\section*{In-phase step meandering: limits and scaling}

\subsection*{Premises and dispersion relation}

A vicinal surface carries parallel steps at spacing $L$, with $x$ pointing downhill and $y$ along the steps. The flux $F$ counts atoms per area and time, $D$ is the adatom diffusion coefficient, and $\Omega$ is the surface area per atom. Desorption, island nucleation and diffusion along step edges are left out. Each step exchanges atoms with its lower terrace and none with its upper terrace. The adatom density $c$ is quasi-static and dilute ($\Omega c\ll1$). For in-phase steps $x=mL+\zeta(y,t)$, with $m$ an integer, the terrace $m=0$ obeys
\begin{equation}
D\nabla^2c+F=0,\qquad c|_{x=\zeta}=c_{\rm eq}(1+\Gamma\kappa),\qquad \partial_n c|_{x=L+\zeta}=0 ,
\end{equation}
where $n$ is the downhill normal, $\kappa=-\zeta_{yy}$ to first order, and $\Gamma=\Omega\tilde\beta/(k_BT)$ with an isotropic step stiffness $\tilde\beta$. The step velocity is $v=\Omega D\,\partial_n c|_{x=\zeta}$.

The straight-step solution is $c_0=c_{\rm eq}+(F/D)(Lx-x^2/2)$, which gives $v=\Omega FL$. For $\zeta=\varepsilon e^{iqy+st}$ the density changes by $\zeta(A\cosh qx+B\sinh qx)$. Expanding the two boundary conditions about $x=0$ and $x=L$ gives
\begin{equation}
A=c_{\rm eq}\Gamma q^2-\frac{FL}{D},\qquad
q\,(A\sinh qL+B\cosh qL)=\frac FD .
\end{equation}
The perturbed velocity is $s\zeta=\Omega D(-F/D+qB)\zeta$. Eliminating $B$ yields
\begin{equation}
s=\Omega F\left[qL\tanh qL-1+\operatorname{sech}qL\right]-\Omega Dc_{\rm eq}\Gamma q^3\tanh qL .
\end{equation}

\subsection*{Dimensional analysis}

The quantities $D$, $c_{\rm eq}$ and $\Gamma$ enter $s$ through the product $K=Dc_{\rm eq}\Gamma$, a length per time. The factor $\Omega$ multiplying $s$ does not affect the selected wavelength at fixed $K$. The three quantities $F$, $K$ and $L$ contain two independent dimensions and form one dimensionless group,
\begin{equation}
G=\frac{FL^3}{K},\qquad \ell=\sqrt{\frac{K}{FL}}=\frac{L}{\sqrt G} .
\end{equation}
With $k=qL$ and $\sigma=s/(\Omega F)$,
\begin{equation}
\sigma=f(k)-\frac{k^3\tanh k}{G},\qquad f=k\tanh k-1+\operatorname{sech}k .
\end{equation}
An asterisk marks the fastest mode, so $\lambda_*=2\pi L/k_*$. Setting $d\sigma/dk=0$ gives its relation to $G$:
\begin{equation}
G=\frac{3k_*^2\tanh k_*+k_*^3\operatorname{sech}^2k_*}{\tanh k_*+k_*\operatorname{sech}^2k_*-\operatorname{sech}k_*\tanh k_*} .
\end{equation}

Two bounds locate this mode. The derivative $f'=\tanh k\,(1-\operatorname{sech}k)+k\operatorname{sech}^2k$ is positive for $k>0$, so $f>0$. Moreover, $(k^2/2-f)'=f\tanh k>0$, so $f<k^2/2$. An unstable mode therefore satisfies $k\tanh k<G/2$, and $k_*\to0$ as $G\to0$. For $G\to\infty$, the value of $\sigma$ at $k=\sqrt{G/3}$ grows without bound. Since $\sigma_*<k_*^2/2$, it follows that $k_*\to\infty$.

\subsection*{Small $G$}

With $u=k^2$, the expansion needed for the first correction to the wavelength is
\begin{equation}
\sigma=\frac u2-\frac{u^2}{8}+\frac{7u^3}{144}-\frac1G\left(u^2-\frac{u^3}{3}+\frac{2u^4}{15}\right)+\cdots .
\end{equation}
The leading terms, in dimensional form, are
\begin{equation}
s\simeq\frac{\Omega FL^2}{2}q^2-\Omega DLc_{\rm eq}\Gamma q^4,
\qquad
\lambda_*\simeq4\pi\sqrt{\frac{Dc_{\rm eq}\Gamma}{FL}} .
\end{equation}
To correct this wavelength, insert $u=(G/4)(1+aG+bG^2)$ into $d\sigma/du=0$. At order $G$ the contributions $-u/4$ and $u^2/G$ cancel, so $a=0$. At order $G^2$,
\begin{equation}
\frac{7}{768}-\frac b2-\frac1{120}=0,\qquad b=\frac1{640} .
\end{equation}
Hence
\begin{equation}
\lambda_*=4\pi\ell\left[1-\frac{G^2}{1280}+O(G^3)\right],\qquad
\sigma_*=\frac G{16}\left[1-\frac G{24}+O(G^2)\right].
\end{equation}
The rate correction follows by evaluating $-u^2/8+u^3/(3G)$ at $u=G/4$. The upper edge $k_c$ of the unstable band, where $\sigma=0$, satisfies $k_c^2=(G/2)[1+G/24+O(G^2)]$.

\subsection*{Large $G$}

For large $k$, $\tanh k=1-2e^{-2k}+\cdots$ and $\operatorname{sech}k=2e^{-k}+\cdots$, so
\begin{equation}
\sigma=k-1+2e^{-k}-\frac{k^3}{G}+O(ke^{-2k})+O(k^3e^{-2k}/G) .
\end{equation}
Its stationary point satisfies $1-2e^{-k}-3k^2/G=0$ to first order in $e^{-k}$. With $k_0=\sqrt{G/3}$,
\begin{equation}
\lambda_*\simeq2\sqrt3\,\pi\ell\left(1+e^{-k_0}\right),\qquad
\sigma_*\simeq\frac{2k_0}{3}-1+2e^{-k_0} .
\end{equation}
The band edge follows from $k_c^2=G(1-1/k_c)$, up to exponentially small terms, and is $k_c=\sqrt G-1/2+O(G^{-1/2})$. Thus $\lambda_*$ has the same power law in both limits, with its prefactor reduced by $\sqrt3/2$ at large $G$.

This reduction of the prefactor is seen in the ratio $\lambda_*/\ell$, plotted against $G$ from the full dispersion relation together with its two limiting values. The ratio depends on $G$ alone and falls smoothly from $4\pi$ to $2\sqrt3\,\pi$, with nearly all of the change taking place within about two decades of $G$.

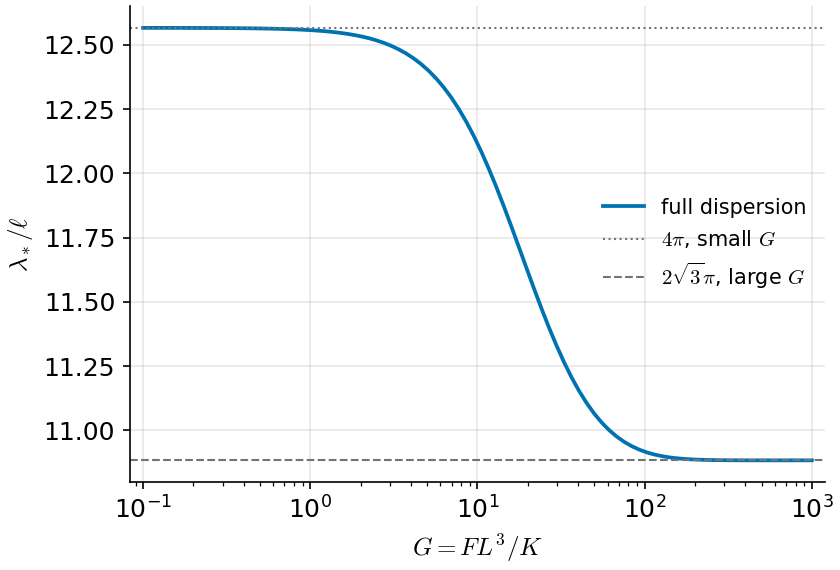

\subsection*{Regimes of each parameter}

Small $G$ is reached by small $F$ or $L$, or by large $D$, $c_{\rm eq}$ or $\tilde\beta$, with the other parameters fixed. The opposite limits give large $G$. Substituting the definition of $G$ into the corrections above gives the correction in each parameter. The leading exponents are as follows.

\begin{center}
\begin{tabular}{lccc}
Parameter & $\lambda_*$, both limits & $s_*$, small $G$ & $s_*$, large $G$\\
\hline
$F$ & $-1/2$ & $2$ & $3/2$\\
$L$ & $-1/2$ & $3$ & $3/2$\\
$D$, $c_{\rm eq}$ or $\tilde\beta$ & $1/2$ & $-1$ & $-1/2$\\
$\Omega$ & $1/2$ & $0$ & $1/2$
\end{tabular}
\end{center}

The row for $\Omega$ includes its factor in $\Gamma$ and holds $F$, $D$, $c_{\rm eq}$ and $\tilde\beta$ fixed.

For temperature, take $Dc_{\rm eq}\propto e^{-E/(k_BT)}$ with constant prefactor, $E>0$ and constant $\tilde\beta$. Then $G\propto Te^{E/(k_BT)}$ is smallest at $k_BT=E$ and diverges in this model for both $T\to0$ and $T\to\infty$. Within either wavelength law,
\begin{equation}
\frac{d\ln\lambda_*}{d\ln T}=\frac12\left(\frac{E}{k_BT}-1\right).
\end{equation}

\subsection*{Crossovers}

The two wavelength laws are parallel and do not intersect. Their crossover can be defined by $\lambda_*/\ell=(2+\sqrt3)\pi$, the mean of the two limiting values. The stationary condition then gives $G_\lambda=17.4$. For the growth rate, the leading laws $G/16$ and $(2/3)\sqrt{G/3}$ intersect at
\begin{equation}
G_s=\frac{1024}{27},\qquad F_s=\frac{1024K}{27L^3},\qquad L_s=\left(\frac{1024K}{27F}\right)^{1/3} .
\end{equation}

\subsection*{Two fluxes on a model metal surface}

Consider a model vicinal metal surface at 700 K with terraces 20 nm wide. The assumed parameters are $\Omega=0.07$ nm$^2$, $D=10000$ $\mu$m$^2$/s, $c_{\rm eq}=0.1$ $\mu$m$^{-2}$ and $\tilde\beta=1$ eV/nm. They give $\Gamma=1.16$ nm. The deposition rates $\Omega F$ are 0.01 and 1 monolayers per second, a factor of 100 apart. All results below belong to this model.

\begin{center}
\begin{tabular}{lcc}
Quantity & Lower flux & Higher flux\\
\hline
$G$ & 0.985 & 98.5\\
$\lambda_*$ from the full dispersion (nm) & 253 & 22.0\\
$4\pi\ell$ (nm) & 253 & 25.3\\
$2\sqrt3\,\pi\ell$ (nm) & 219 & 21.9\\
Growth time $1/s_*$ (s) & 1690 & 0.354\\
$L_s$ (nm) & 67.5 & 14.6
\end{tabular}
\end{center}

The two fluxes lie on opposite sides of both crossovers. At this terrace width the growth-rate crossover occurs at $\Omega F_s=0.385$ monolayers per second. The wavelength falls by a factor of 11.5, compared with 10 for a fixed prefactor. The excess comes from the change of prefactor between the small-$G$ and large-$G$ regimes.